# The stress–temperature slope of a film whose modulus softens

A film that is bonded to a thick substrate and responds elastically changes its stress with temperature at the rate

$$\frac{d\sigma}{dT}=M(\alpha_s-\alpha_f)+\sigma\,\frac{d\ln M}{dT}. \tag{1}$$

Here $\sigma$ is the in-plane stress and $M(T)$ is the biaxial modulus of the film. The linear expansion coefficients of substrate and film are $\alpha_s$ and $\alpha_f$. The second term contains the stress itself, so two otherwise identical films, with the same substrate and deposition temperature but different intrinsic stresses, have different slopes wherever $dM/dT\neq0$.

## Setting and conventions

Take a tensile W film on a Si wafer, with the film in the $xy$ plane. Tension counts as positive. Both derivations use five premises.

- **P1, plane stress.** The film is uniform and isotropic, its temperature is uniform, and the region considered lies far from its edges. The surface is free, so $\sigma_{zz}=0$. In the plane, $\sigma_{xx}=\sigma_{yy}=\sigma$, with no shear.
- **P2, small strain.** Strains add, and stresses and energy densities refer to one fixed reference geometry. The total in-plane strain $\varepsilon$ is the same along $x$ and $y$.
- **P3, a controlling substrate.** The film does not slip, and the deformation that it causes in the substrate is set to zero.
- **P4, reversibility.** The film does not flow, creep or change its structure during the temperature change.
- **P5, linearity.** At each temperature the strain is linear in the stress. The isothermal modulus $M(T)$ is positive, smooth and independent of stress.

By P3 the film follows the free expansion of the wafer:

$$\frac{d\varepsilon}{dT}=\alpha_s. \tag{2}$$

The coefficient $\alpha_f$ is defined for the film **at zero stress**. Both expansion coefficients may depend on temperature. The intrinsic stress $\sigma_i$ is defined as the stress of the finished film at its deposition temperature $T_d$. We abbreviate

$$\lambda(T)=\frac{d\ln M}{dT}=\frac{1}{M}\frac{dM}{dT},$$

so that softening on heating means $\lambda<0$.

> **Predict.** Suppose that film and substrate expand equally, $\alpha_f=\alpha_s$. Does a tensile film then keep its stress when it is heated? Write down your answer and compare it with step 4 of route 1.

## Route 1: add up the strains, then differentiate

This route constructs the whole curve $\sigma(T)$ from Hooke's law and takes its derivative at the end.

### Step 1. Relate stress to elastic strain

Let $e$ be the elastic part of the in-plane strain. For Young's modulus $E$ and Poisson's ratio $\nu$, Hooke's law reads

$$e=\frac{\sigma_{xx}-\nu\sigma_{yy}-\nu\sigma_{zz}}{E}.$$

> **Predict.** Insert the stresses of P1. Which combination of $E$ and $\nu$ links $\sigma$ to $e$?

With two equal in-plane stresses and no normal stress, $e=(1-\nu)\sigma/E$. Therefore

$$\sigma=M(T)\,e,\qquad M=\frac{E}{1-\nu}. \tag{3}$$

The modulus in (3) is the one at the present temperature. Taking the logarithm of $M$ and differentiating shows that both elastic constants contribute to its variation:

$$\lambda=\frac{1}{E}\frac{dE}{dT}+\frac{1}{1-\nu}\frac{d\nu}{dT}.$$

### Step 2. Find the elastic strain

Imagine the film released from the wafer. It would take a natural, stress-free strain $\varepsilon_0(T)$. The elastic strain is the amount by which the bonded film is stretched beyond that state:

$$e=\varepsilon-\varepsilon_0.$$

By P4 the natural strain changes through thermal expansion and nothing else. By (2) the total strain follows the wafer. Starting from $T_d$,

$$\varepsilon_0(T)=\varepsilon_0(T_d)+\int_{T_d}^{T}\alpha_f\,dT',\qquad \varepsilon(T)=\varepsilon(T_d)+\int_{T_d}^{T}\alpha_s\,dT'.$$

> **Predict.** Subtract these two expressions. What does the film retain from its deposition as the temperature changes: a fixed stress or a fixed strain?

It retains a fixed strain. The difference $\varepsilon(T_d)-\varepsilon_0(T_d)$ is a constant, and by (3) it equals $\sigma_i/M(T_d)$. Hence

$$e(T)=\frac{\sigma_i}{M(T_d)}+\int_{T_d}^{T}(\alpha_s-\alpha_f)\,dT'. \tag{4}$$

### Step 3. Convert strain to stress

Multiplying (4) by the present modulus gives the whole curve:

$$\sigma(T)=M(T)\left[\frac{\sigma_i}{M(T_d)}+\int_{T_d}^{T}(\alpha_s-\alpha_f)\,dT'\right]. \tag{5}$$

The modulus stands outside the integral. It acts on all of the elastic strain, whatever the temperature at which that strain was acquired.

> **Predict.** In how many places does $T$ appear on the right of (5)? How many terms will the derivative have?

### Step 4. Differentiate

The temperature appears in the prefactor and in the upper limit, so the product rule gives two terms:

$$\frac{d\sigma}{dT}=M\frac{de}{dT}+e\,\frac{dM}{dT}.$$

From (4), $de/dT=\alpha_s-\alpha_f$. From (3), $e=\sigma/M$. Substituting both,

$$\frac{d\sigma}{dT}=M(\alpha_s-\alpha_f)+\frac{\sigma}{M}\frac{dM}{dT},$$

which is (1). The first term is the change of elastic strain at the present modulus. The second is the change of modulus at the present elastic strain.

This settles the opening prediction. With $\alpha_f=\alpha_s$ the elastic strain stays constant, and the stress is proportional to $M(T)$. A softening tensile film loses stress on heating and regains it on cooling, without any plastic flow.

### Step 5. Compare two films

Let two films share $M(T)$, $\alpha_f(T)$, $T_d$ and the substrate, and let their intrinsic stresses differ by $\Delta\sigma_i$.

> **Predict.** Are their stress–temperature curves parallel?

The integral in (5) is the same for both and cancels in the difference:

$$\Delta\sigma(T)=\Delta\sigma_i\,\frac{M(T)}{M(T_d)},\qquad \frac{d\,\Delta\sigma}{dT}=\lambda\,\Delta\sigma. \tag{6}$$

The curves are parallel where $\lambda=0$, and they approach each other on heating where $\lambda<0$. They do not cross, because $M$ is positive.

## Route 2: a thermodynamic potential and its mixed derivatives

This route uses none of equations (3) to (6). It does not split the strain into parts and does not refer to the deposition. It asks how a stressed film responds to a small change from its present state.

### Step 1. Write the potential

By P4 the film passes through equilibrium states that are fixed by $\sigma$ and $T$. Let $u$ and $s$ be its internal energy and entropy per unit reference volume.

> **Predict.** How much work per unit volume is done on the film when $\varepsilon$ grows by $d\varepsilon$? Does the change of thickness contribute?

Each of the two in-plane directions contributes $\sigma\,d\varepsilon$. The change of thickness contributes nothing, since $\sigma_{zz}=0$. For a reversible change, the first and second laws then give

$$du=T\,ds+2\sigma\,d\varepsilon.$$

Define the Gibbs free energy density $g=u-Ts-2\sigma\varepsilon$. Its differential is

$$dg=-s\,dT-2\varepsilon\,d\sigma,\qquad\text{so}\qquad \varepsilon=-\frac12\left(\frac{\partial g}{\partial\sigma}\right)_T. \tag{7}$$

We take $g(\sigma,T)$ to have continuous derivatives up to third order.

### Step 2. Define the two responses

By (7) the strain is a function of the state $(\sigma,T)$. Its total differential is

$$d\varepsilon=J\,d\sigma+a\,dT,\qquad J=\left(\frac{\partial\varepsilon}{\partial\sigma}\right)_T,\qquad a=\left(\frac{\partial\varepsilon}{\partial T}\right)_\sigma. \tag{8}$$

Here $J$ is the isothermal biaxial compliance, and $a(\sigma,T)$ is the expansion coefficient of the film **while it is held at constant stress**. The definition of $\alpha_f$ supplies the boundary value $a(0,T)=\alpha_f(T)$.

> **Predict.** Can the compliance depend on temperature while the expansion coefficient is independent of stress? Try writing both as derivatives of $g$.

It cannot. From (7) and (8),

$$J=-\frac12\frac{\partial^2g}{\partial\sigma^2},\qquad a=-\frac12\frac{\partial^2g}{\partial T\,\partial\sigma}.$$

Differentiate the first with respect to $T$ and the second with respect to $\sigma$. Both give the same third derivative of $g$, because Schwarz's theorem allows the order of differentiation to be exchanged. The outcome is a relation of Maxwell type:

$$\left(\frac{\partial a}{\partial\sigma}\right)_T=\left(\frac{\partial J}{\partial T}\right)_\sigma. \tag{9}$$

### Step 3. Find the expansion coefficient under stress

> **Predict.** A softening film is heated under constant tension. Does it expand more or less than the same film at zero stress?

By P5 the compliance is $J=1/M(T)$. The right side of (9) is then $d(1/M)/dT=-\lambda/M$, which does not depend on stress. Integrate (9) at fixed temperature from zero stress to $\sigma$:

$$a(\sigma,T)=\alpha_f-\frac{\lambda\,\sigma}{M}. \tag{10}$$

For $\sigma>0$ and $\lambda<0$ the film expands more than it does at zero stress. The same load stretches it further as its compliance grows.

### Step 4. Impose the substrate

Split a temperature step $dT$ into two stages. First heat the film at constant stress, which changes its strain by $a\,dT$. Then adjust the stress at constant temperature until the film fits the wafer, whose strain has changed by $\alpha_s\,dT$.

> **Predict.** What strain must the second stage supply, and what change of stress does that take?

The second stage must supply $(\alpha_s-a)\,dT$. Indeed, combining (2) with (8) gives

$$J\,d\sigma=(\alpha_s-a)\,dT,\qquad\text{so}\qquad \frac{d\sigma}{dT}=\frac{\alpha_s-a(\sigma,T)}{J}. \tag{11}$$

Inserting $J=1/M$ and (10),

$$\frac{d\sigma}{dT}=M\left(\alpha_s-\alpha_f+\frac{\lambda\sigma}{M}\right)=M(\alpha_s-\alpha_f)+\sigma\,\frac{d\ln M}{dT},$$

which is (1) again. In this route the whole slope is an expansion mismatch, taken between the substrate and the *stressed* film. Two films whose stresses differ by $\Delta\sigma$ have values of $a$ that differ by $-\lambda\,\Delta\sigma/M$. Their slopes therefore differ by $\lambda\,\Delta\sigma$, in agreement with (6).

### Step 5. Check with a closed cycle

Take a free film at temperature $T_1$. Load it to a stress $\sigma$, heat it at that stress to $T_2$, unload it, and cool it back to $T_1$.

> **Predict.** What strain would remain after the cycle if $a$ were equal to $\alpha_f$ at every stress?

The four changes of strain add up to

$$\frac{\sigma}{M(T_1)}+\int_{T_1}^{T_2}a\,dT-\frac{\sigma}{M(T_2)}-\int_{T_1}^{T_2}\alpha_f\,dT.$$

With $a=\alpha_f$ the integrals would cancel and leave $\sigma[1/M(T_1)-1/M(T_2)]$. The film would return to its initial stress and temperature with a different length, which contradicts P4. With (10), the integral of $a-\alpha_f$ equals $\sigma[1/M(T_2)-1/M(T_1)]$, and the sum vanishes. Reversibility thus requires the second term of (1) whenever a stressed film has a modulus that varies with temperature.

## Three tensile films on silicon

A model metal film stands in for the W film. Its parameters are assumed, so the results belong to the model and are not data for tungsten. Its modulus is

$$M(T)=M_0\,[1-b\,(T-T_0)],$$

with $T_0$ = 293 K, an assumed $M_0$ = 500 GPa and an assumed softening rate $b$ = 100 ppm/K. At $T_0$ this gives $\lambda=-b$. The film has an assumed constant $\alpha_f$ = 4.5 ppm/K.

For Si we take the compiled value $\alpha_s$ = 2.6 ppm/K at 293 K (Kaye and Laby Online, NPL). The model holds this value constant up to the deposition temperature $T_d$ = 693 K. Three films, A, B and C, have intrinsic stresses of 200, 700 and 1200 MPa and are otherwise identical.

> **Predict.** What sign does each term of (1) have at $T_0$? Which film has the steepest slope?

The mismatch term is common to all three: $M_0(\alpha_s-\alpha_f)$ = -0.950 MPa/K. The softening term $-b\sigma$ is also negative, and its size grows with the tension. Film C therefore has the steepest slope. In the table the stress comes from (5), the slope from (1) and $a$ from (10), all at $T_0$.

| Film | $\sigma$ (MPa) | $\lambda\sigma$ (MPa/K) | $d\sigma/dT$ (MPa/K) | $a$ (ppm/K) |
|---|---|---|---|---|
| A | 588 | -0.059 | -1.009 | 4.62 |
| B | 1109 | -0.111 | -1.061 | 4.72 |
| C | 1630 | -0.163 | -1.113 | 4.83 |

The slope of C is steeper than that of A by 10 percent, although the two films have the same modulus and the same $\alpha_f$.

> **Predict.** Suppose you know $M_0$ and $\alpha_s$, and you infer the film's expansion coefficient from its slope using the mismatch term alone. What do you obtain?

You obtain $\alpha_s-M_0^{-1}\,d\sigma/dT$, which by (11) is $a$. For film C this exceeds $\alpha_f$ by 7.2 percent. You would assign three different expansion coefficients to one material.

> **Predict.** How can the slopes of two films separate the two terms of (1)?

At a fixed temperature, (1) is a straight line in the variable $\sigma$. Its gradient is $\lambda$ and its intercept is $M(\alpha_s-\alpha_f)$. Films A and C give

$$\lambda=\frac{(d\sigma/dT)_C-(d\sigma/dT)_A}{\sigma_C-\sigma_A}.$$

The model slopes return $\lambda$ = −100 ppm/K and an intercept of -0.950 MPa/K. Finding $\lambda$ in this way requires no knowledge of $M$ or of either expansion coefficient.

A gap that widens in proportion to the tension separates the full slope (1) from the horizontal line of the mismatch term, which it meets only at zero stress. Both are plotted against $\sigma$ for the model film at $T_0$ = 293 K, with $M_0$ = 500 GPa and $\lambda$ = −100 ppm/K. The gap is the softening term $\lambda\sigma$, which goes from -0.059 MPa/K for film A to -0.163 MPa/K for film C.

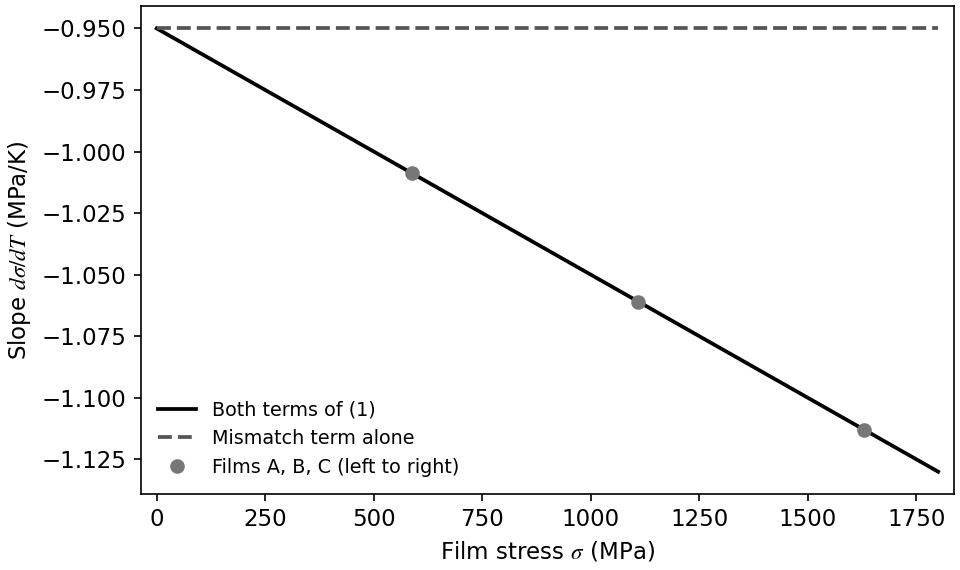

## What each route assumes

Both routes use the plane stress of P1, the small strains of P2 and the constraint (2) that follows from P3. They use the remaining premises differently.

| Question | Route 1 | Route 2 |
|---|---|---|
| What is the starting point? | Hooke's law for the whole elastic strain | A potential $g(\sigma,T)$ |
| How does reversibility enter? | The natural strain changes by thermal expansion alone | The strain is a function of the state |
| Where does linearity enter? | At the start, in (3) | In the integration that gives (10) |
| What is the stress-free state used for? | It is the zero of elastic strain | It is the lower limit of the stress integral |
| Is the deposition needed? | It fixes the constant in (4), which enters the slope (1) through the present stress | No, the present stress suffices |
| What must be smooth? | $M$ is differentiable, $\alpha_s$ and $\alpha_f$ are continuous | $g$ has continuous third derivatives |

The methods are independent, but under P1 to P5 they describe the same material. Integrating $J=1/M$ over stress at fixed temperature gives $\varepsilon=\varepsilon_0(T)+\sigma/M(T)$, which is the starting law of route 1.

### Without reversibility

> **Predict.** Which route can be extended to a film that densifies or flows while it is heated?

Route 1 can. Add an inelastic strain $\varepsilon_p$ to the natural strain, and keep $M$ a function of temperature alone. The elastic strain (4) is reduced by $\varepsilon_p$, so along a given heating run

$$\frac{d\sigma}{dT}=M(\alpha_s-\alpha_f)+\lambda\sigma-M\frac{d\varepsilon_p}{dT}.$$

Shrinkage makes $\varepsilon_p$ decrease and drives the stress toward tension. Route 2 loses its first step, because $\sigma$ and $T$ no longer fix the state. The two-film formula for $\lambda$ also fails if the films have different values of $d\varepsilon_p/dT$.

### Without linearity

> **Predict.** Which equations of route 2 survive if the compliance depends on stress?

Equations (7), (8), (9) and (11) survive, since none of them uses P5. Integrating (9) with a positive tangent compliance $J(\sigma,T)$ and inserting the result in (11) gives

$$\frac{d\sigma}{dT}=\frac{1}{J(\sigma,T)}\left[\alpha_s-\alpha_f-\int_0^{\sigma}\frac{\partial J(\sigma',T)}{\partial T}\,d\sigma'\right].$$

This reduces to (1) for $J=1/M(T)$. Route 1 would need a new constitutive law in place of (3).

### With a substrate that yields to the film

Let the film have thickness $h_f$ and the wafer thickness $h_s$. Treat the wafer as a free linear plate with a constant biaxial modulus $M_s$. Let the film's force per unit width, $N=\sigma h_f$, act at the wafer's surface $z=h_s/2$, with $z$ measured from the midplane.

The stress in the wafer is linear in $z$. It must supply a force $-N$ and a moment $-Nh_s/2$ to balance the film, which fixes it as

$$\sigma_s(z)=-\frac{N}{h_s}-\frac{6Nz}{h_s^2}.$$

At the interface this equals $-4N/h_s$. The constraint (2) therefore becomes

$$\frac{d\varepsilon}{dT}=\alpha_s-\frac{4h_f}{M_sh_s}\frac{d\sigma}{dT}.$$

> **Predict.** Does this change the ratio of the two terms in (1)?

It does not. Insert the new constraint in (8), use (10), and collect the terms in $d\sigma/dT$:

$$\frac{d\sigma}{dT}=\frac{M(\alpha_s-\alpha_f)+\lambda\sigma}{1+\eta},\qquad \eta=\frac{4Mh_f}{M_sh_s}.$$

Premise P3 is thus the limit $\eta\to0$.

For a cubic (001) wafer under an equal biaxial elastic strain $e_s$, the condition of zero normal stress gives a normal strain $-2C_{12}e_s/C_{11}$. It follows that $M_s=C_{11}+C_{12}-2C_{12}^2/C_{11}$. The compiled values for Si, $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018, temperature not stated), give $M_s$ = 180 GPa.

For a model film 200 nm thick on a wafer 0.7 mm thick, $\eta$ = 0.0032 at $T_0$. At a given stress, each slope is reduced in size by 0.32 percent. That is less than a tenth of the relative difference between the slopes of films C and A, and the common factor leaves the ratio of those slopes unchanged.